# Finite molecular size in the hybrid-functional tail and in charge-transfer energies

A global hybrid functional mixes a fraction $a$ of Fock exchange with semilocal exchange and correlation. Two long-distance results follow. The highest occupied orbital (HOMO) of a neutral molecule feels a potential energy $-a/r$, in place of the $-1/r$ of the ion it leaves behind. Moving an electron from a donor D to an acceptor A at a distance $R$ costs, in linear response,

$$\omega \simeq \varepsilon_l-\varepsilon_h-\frac{a}{R}. \tag{1}$$

Here $\varepsilon_h$ is the HOMO energy of the isolated donor and $\varepsilon_l$ is the energy of the lowest unoccupied orbital (LUMO) of the isolated acceptor.

Both results rest on the **point-charge assumption**: seen from outside, each charge cloud acts as its total charge placed at its centre. Dropping it adds a term in $1/R^3$ to Eq. (1), which is derived below and evaluated for a model of ethylene and N₂ at 10 Å.

## Conventions and premises

Formulas are in atomic units. To obtain an energy from an inverse length, multiply by $e^2/4\pi\epsilon_0$, which is 14.40 eV Å. The nuclei are fixed, both molecules have closed shells, and the orbitals $\phi$ are real. Indices $i,j$ label occupied spatial orbitals, $m,n$ empty ones, and Greek indices either kind. The Coulomb potential of an orbital product and the two-electron integral are

$$v_{\mu\nu}(\mathbf r)=\int\frac{\phi_\mu(\mathbf r')\phi_\nu(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad (\mu\nu|\kappa\tau)=\int\phi_\mu\phi_\nu\,v_{\kappa\tau}\,d^3r .$$

The orbitals obey the generalised Kohn–Sham equation

$$\left[-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}+v_{\rm sl}\right]\phi_\mu-a\sum_j v_{j\mu}\,\phi_j=\varepsilon_\mu\phi_\mu , \tag{2}$$

with the nuclear attraction $v_{\rm ext}$, the Hartree potential $v_{\rm H}$ and the semilocal exchange-correlation potential $v_{\rm sl}$. Five premises are kept throughout.

1. Each molecule is neutral and has an inversion centre. The centres lie on the $z$ axis, a distance $R$ apart.
2. The potential $v_{\rm sl}$ decays faster than any power of $1/r$.
3. The donor HOMO is nondegenerate and sets the slowest exponential decay among the donor's occupied orbitals. Its tail is examined away from its nodal surfaces.
4. Every orbital is localised on one molecule, and the product of a donor orbital with an acceptor orbital is set to zero.
5. The response kernel is frequency independent. Any other donor-to-acceptor transition either stays a finite energy away from $h\to l$ as $R$ grows or is uncoupled from it by symmetry.

## Where the assumption enters

### In the tail

Put $\mu=h$ in Eq. (2) and divide the potential terms by $\phi_h$. The HOMO then sees the effective potential

$$v_{\rm eff}=v_{\rm ext}+v_{\rm H}+v_{\rm sl}-a\,v_{hh}-a\sum_{j\ne h}\frac{\phi_j}{\phi_h}\,v_{jh}. \tag{3}$$

Orthogonality gives the product $\phi_j\phi_h$ zero total charge, so $v_{jh}$ falls at least as fast as $1/r^2$. Far from the molecule, the equation for a lower orbital $j$ is driven by the term $a\,v_{hj}\phi_h$. On a function with the HOMO's exponential decay, the kinetic operator gives $\varepsilon_h$ at leading order, so

$$\frac{\phi_j}{\phi_h}\simeq\frac{a\,v_{hj}}{\varepsilon_h-\varepsilon_j}.$$

The last sum in Eq. (3) is therefore $O(r^{-4})$.

The point-charge assumption now acts twice. It sets $v_{\rm ext}+v_{\rm H}$ to zero, because the molecule is neutral. It also sets $v_{hh}$ to $1/r$, because $\phi_h^2$ integrates to one. What remains is $-a/r$.

### In the excitation energy

Singlet excitation energies solve the Casida equation

$$\begin{pmatrix}M&N\\N&M\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\-Y\end{pmatrix},$$

$$M_{im,jn}=(\tilde\varepsilon_m-\tilde\varepsilon_i)\,\delta_{ij}\delta_{mn}+2(im|jn)+2(im|f|jn)-a\,(ij|mn),$$

$$N_{im,jn}=2(im|jn)+2(im|f|jn)-a\,(in|jm).$$

The vectors $X$ and $Y$ hold the excitation and de-excitation amplitudes. A tilde marks an orbital energy in the combined system. In $(im|f|jn)$ the semilocal kernel $f$, the second density derivative of the semilocal energy, replaces the Coulomb interaction.

For the transition $h\to l$, premise 4 removes every integral containing the product $\phi_h\phi_l$. The diagonal element of $N$ vanishes, and that of $M$ is $\tilde\varepsilon_l-\tilde\varepsilon_h-aJ$. The integral $J=(hh|ll)$ is the magnitude of the Coulomb attraction between the hole and the transferred electron.

Two kinds of off-diagonal element survive:

- The elements $-a(hj|ln)$ of $M$ couple to other donor-to-acceptor transitions. At least one of the two orbital products is chargeless, so they are $O(R^{-2})$. By premise 5 they shift $\omega$ in second order, at $O(R^{-4})$.
- The elements $-a(hn|jl)$ of $N$ couple to transfers in the opposite direction. Both products are chargeless, so they are $O(R^{-3})$ and shift $\omega$ at $O(R^{-6})$.

Hence

$$\omega=\tilde\varepsilon_l-\tilde\varepsilon_h-aJ+O(R^{-4}). \tag{4}$$

The point-charge assumption again acts twice. It sets $J=1/R$, and it sets $\tilde\varepsilon=\varepsilon$, because a neutral point exerts no potential on its neighbour. These two replacements turn Eq. (4) into Eq. (1).

## The first correction

For a displacement $\mathbf s$ shorter than $R$, Taylor expansion gives

$$\frac{1}{|R\hat{\mathbf z}+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+\dots \tag{5}$$

Averaged over an inversion-symmetric cloud, every term odd in $\mathbf s$ vanishes. The first correction is thus set by the quadrupole moments

$$Q_\mu=\int\phi_\mu^2\,\frac{3z^2-r^2}{2}\,d^3r,\qquad \Theta=\int\rho\,\frac{3z^2-r^2}{2}\,d^3r ,$$

with coordinates measured from the molecule's own centre. The orbital moment $Q_\mu$ counts $\phi_\mu^2$ as positive. The molecular moment $\Theta$ uses the ground-state charge density $\rho$, with nuclei positive and electrons negative, in units of the elementary charge. Both moments are areas, and both depend on how the molecule is turned relative to $z$.

**Tail.** At a distance $r$ along $z$ from the isolated donor, Eq. (5) gives $v_{hh}=1/r+Q_h/r^3$ and $v_{\rm ext}+v_{\rm H}=-\Theta_D/r^3$, each up to $O(r^{-5})$. Equation (3) becomes

$$v_{\rm eff}=-\frac ar-\frac{aQ_h+\Theta_D}{r^3}+O(r^{-4}). \tag{6}$$

**Electron–hole attraction.** In $J$, take $\mathbf s=\mathbf r_2-\mathbf r_1$, where $\mathbf r_1$ runs over the hole and $\mathbf r_2$ over the electron, each from its own centre. The cross terms in the square of $\mathbf s$ average to zero, so the two moments add:

$$J=\frac1R+\frac{Q_h+Q_l}{R^3}+O(R^{-5}). \tag{7}$$

**Orbital energies.** An electron on the acceptor has the potential energy $-\Theta_D/R^3$ in the donor's field. This constant shifts all acceptor levels equally. The gradient of the potential is odd about the acceptor's centre and gives no first-order shift. The same argument holds with the molecules exchanged, so

$$\tilde\varepsilon_l=\varepsilon_l-\frac{\Theta_D}{R^3}+O(R^{-5}),\qquad \tilde\varepsilon_h=\varepsilon_h-\frac{\Theta_A}{R^3}+O(R^{-5}).$$

Inserting these and Eq. (7) into Eq. (4) gives the corrected excitation energy:

$$\boxed{\;\omega=\varepsilon_l-\varepsilon_h-\frac aR-\frac{C}{R^3}+O(R^{-4}),\qquad C=a\,(Q_h+Q_l)+\Theta_D-\Theta_A\;} \tag{8}$$

The correction has an exchange part, which carries the factor $a$, and an electrostatic part, which does not. The electrostatic part is present even for a semilocal functional, where $a=0$.

## Comparison with the ion-pair energy

The many-electron reference is the energy needed to form the pair D⁺A⁻. Let $\mathrm{IP}=E(\mathrm D^+)-E(\mathrm D)$ and $\mathrm{EA}=E(\mathrm A)-E(\mathrm A^-)$, and take both ions to be localised states with inversion-symmetric densities. Each ion's charge interacts with the other's charge and quadrupole. Mutual polarisation is of second order in a field that falls as $1/R^2$. Therefore

$$\omega_{\rm ref}=\mathrm{IP}-\mathrm{EA}-\frac1R-\frac{\Theta_{D^+}-\Theta_{A^-}}{R^3}+O(R^{-4}).$$

Add the frozen-orbital premise that the ions' moments follow from emptying $\phi_h$ and filling $\phi_l$ with all other charge unchanged. Then $\Theta_{D^+}=\Theta_D+Q_h$ and $\Theta_{A^-}=\Theta_A-Q_l$. Subtracting $\omega_{\rm ref}$ from Eq. (8) gives

$$\omega-\omega_{\rm ref}=\left[\varepsilon_l-\varepsilon_h-(\mathrm{IP}-\mathrm{EA})\right]+(1-a)\left[\frac1R+\frac{Q_h+Q_l}{R^3}\right]+O(R^{-4}). \tag{9}$$

The molecular moments cancel. The first bracket is independent of distance. Through order $R^{-3}$, the hybrid misses the same fraction $1-a$ of the quadrupole attraction as of the point-charge attraction.

## A model of ethylene and N₂

### Orbitals and their moments

Represent each frontier orbital by two Gaussian p functions on centres a distance $d$ apart. With $u_1$ along the bond, $u_2$ along the lobes and $u_3$ perpendicular to both,

$$\phi\propto u_2\,e^{-(u_2^2+u_3^2)/4\sigma^2}\left[e^{-(u_1-d/2)^2/4\sigma^2}+\eta\,e^{-(u_1+d/2)^2/4\sigma^2}\right].$$

The model ethylene donor has a bonding π orbital, $\eta=+1$. The model N₂ acceptor has a degenerate pair of antibonding π* orbitals, $\eta=-1$, with lobes at right angles. These functions are prescribed to supply the densities in $Q$ and $J$; they are not solutions of Eq. (2).

The two p functions overlap by $S=e^{-d^2/8\sigma^2}$. Gaussian integration gives

$$\langle u_1^2\rangle=\sigma^2+\lambda,\qquad\langle u_2^2\rangle=3\sigma^2,\qquad\langle u_3^2\rangle=\sigma^2,\qquad\lambda=\frac{d^2}{4(1+\eta S)}.$$

According to whether $z$ lies along the bond, the lobes or the third direction, the orbital moment is

$$Q_{\rm bond}=\lambda-\sigma^2,\qquad Q_{\rm lobe}=2\sigma^2-\frac\lambda2,\qquad Q_\perp=-\sigma^2-\frac\lambda2. \tag{10}$$

### Assumed parameters and geometry

The Fock fraction is assumed to be 0.25. The values in the following table are also assumed, so every result below belongs to the model and not to the real molecules.

| Assumed parameter | Model ethylene | Model N₂ |
|---|---|---|
| Centre spacing $d$ (Å) | 1.3 | 1.1 |
| Width $\sigma$ (Å) | 0.5 | 0.4 |
| Molecular moment $\Theta$ (Å²) | −0.7, along the lobes | −0.3, along the bond |

The donor has its bond along $x$ and its lobes along $z$, pointing at the acceptor. Equation (10) then gives $Q_h$ = 0.352 Å². The acceptor is axially symmetric and a quadrupole tensor is traceless, so its molecular moment across the bond is $-1/2$ times that along the bond.

| Case | Acceptor bond | Acceptor lobes | $Q_l$ (Å²) | $\Theta_A$ (Å²) |
|---|---|---|---|---|
| 1, end-on | $z$ | $x$ | 0.335 | -0.30 |
| 2, side-on | $x$ | $z$ | 0.073 | 0.15 |
| 3, side-on | $x$ | $y$ | -0.407 | 0.15 |

In each geometry the two π* orbitals have opposite parity under $y\to-y$. They are therefore uncoupled, as premise 5 requires.

### The attraction without expansion

The model density can be written as

$$\phi^2=\left(1+\sigma^2\,\partial_{u_2}^2\right)\sum_{k=-1}^{1}c_k\,G_k,\qquad c_{1}=c_{-1}=\frac{1}{2(1+\eta S)},\qquad c_0=\frac{\eta S}{1+\eta S},$$

where $G_k$ is a normalised spherical Gaussian of variance $\sigma^2$ per coordinate, centred on the bond at $u_1=kd/2$. A donor Gaussian and an acceptor Gaussian a distance $s$ apart have the Coulomb energy

$$\frac1s\,\operatorname{erf}\frac{s}{\sqrt{2(\sigma_D^2+\sigma_A^2)}}.$$

Applying both derivative operators and summing the nine pairs gives $J$ with no multipole expansion. At 10 Å the point-charge value $1/R$ is 1440 meV, and the departures from it are:

| Case | $J-1/R$, unexpanded (meV) | $(Q_h+Q_l)/R^3$ (meV) |
|---|---|---|
| 1 | 9.90 | 9.89 |
| 2 | 6.04 | 6.12 |
| 3 | -0.94 | -0.79 |

The largest remainder of Eq. (7) is 0.15 meV in magnitude, in case 3.

## Size of the correction at 10 Å

In the tail, Eq. (6), the leading term at this distance along the donor's lobes is -360 meV. The quadrupole term raises it by 8.8 meV, or 2.4 % of its magnitude.

In the excitation energy, Eq. (8), the leading term $-a/R$ is likewise -360 meV. The correction divides as follows.

| Case | Exchange part (meV) | Electrostatic part (meV) | Total $-C/R^3$ (meV) | Total relative to $a/R$ (%) |
|---|---|---|---|---|
| 1 | -2.47 | 5.76 | 3.29 | 0.9 |
| 2 | -1.53 | 12.24 | 10.71 | 3.0 |
| 3 | 0.20 | 12.24 | 12.44 | 3.5 |

In all three cases the correction raises the excitation energy, and the electrostatic part outweighs the exchange part. Correcting $J$ while leaving the orbital energies at their isolated values would give the wrong sign in cases 1 and 2.

The totals $-C/R^3$ stay above zero at every distance plotted, while the exchange parts $-a(Q_h+Q_l)/R^3$ of cases 1 and 2 stay below it. The curves use $a$ = 0.25 and the model's fixed moments. All fall as $1/R^3$, so the ratio of each exchange part to its total, tabulated at 10 Å, does not change with distance at this order.

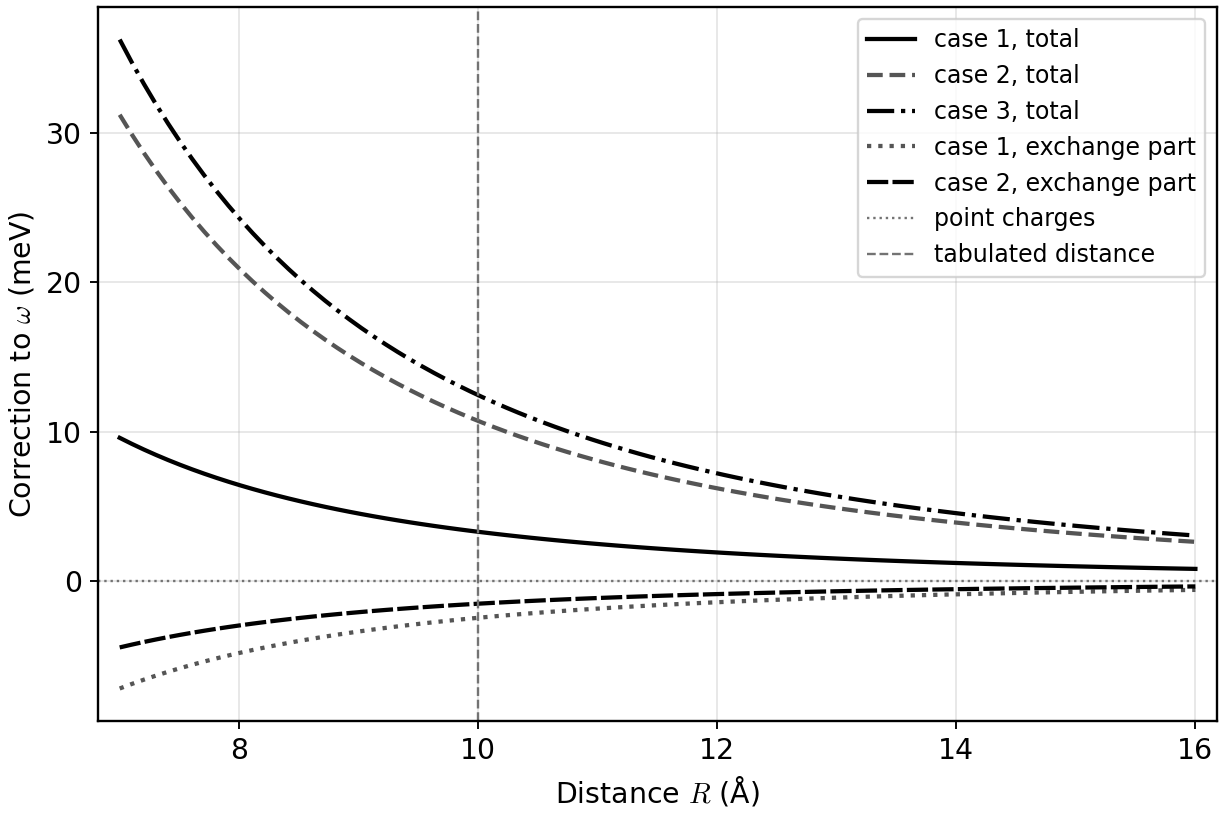

**The side-on level splits.** Equation (1) gives cases 2 and 3 the same energy. Equations (8) and (10) separate them by $a(Q_{\rm lobe}-Q_\perp)/R^3=3a\sigma_A^2/R^3$, which is 1.73 meV. The frozen-orbital reference has the same expression without the factor $a$, giving 6.91 meV.

**The slope against $1/R$ differs from $-a$.** Through order $R^{-3}$, Eq. (8) gives

$$-\frac{d\omega}{d(1/R)}=a+\frac{3C}{R^2}.$$

A Fock fraction read from this slope would be 0.243 in case 1 and 0.224 in case 3, although the functional contains 0.25.

**The missing attraction remains.** The point-charge error $(1-a)/R$ in Eq. (9) is 1.08 eV. The finite-size term changes it most in case 1, where it adds 7.4 meV, or 0.69 %. Under the five premises, with frozen-orbital ionic moments and through order $R^{-3}$, dropping the point-charge assumption alters the model's distance-dependent error by less than 1 % in each of the three cases.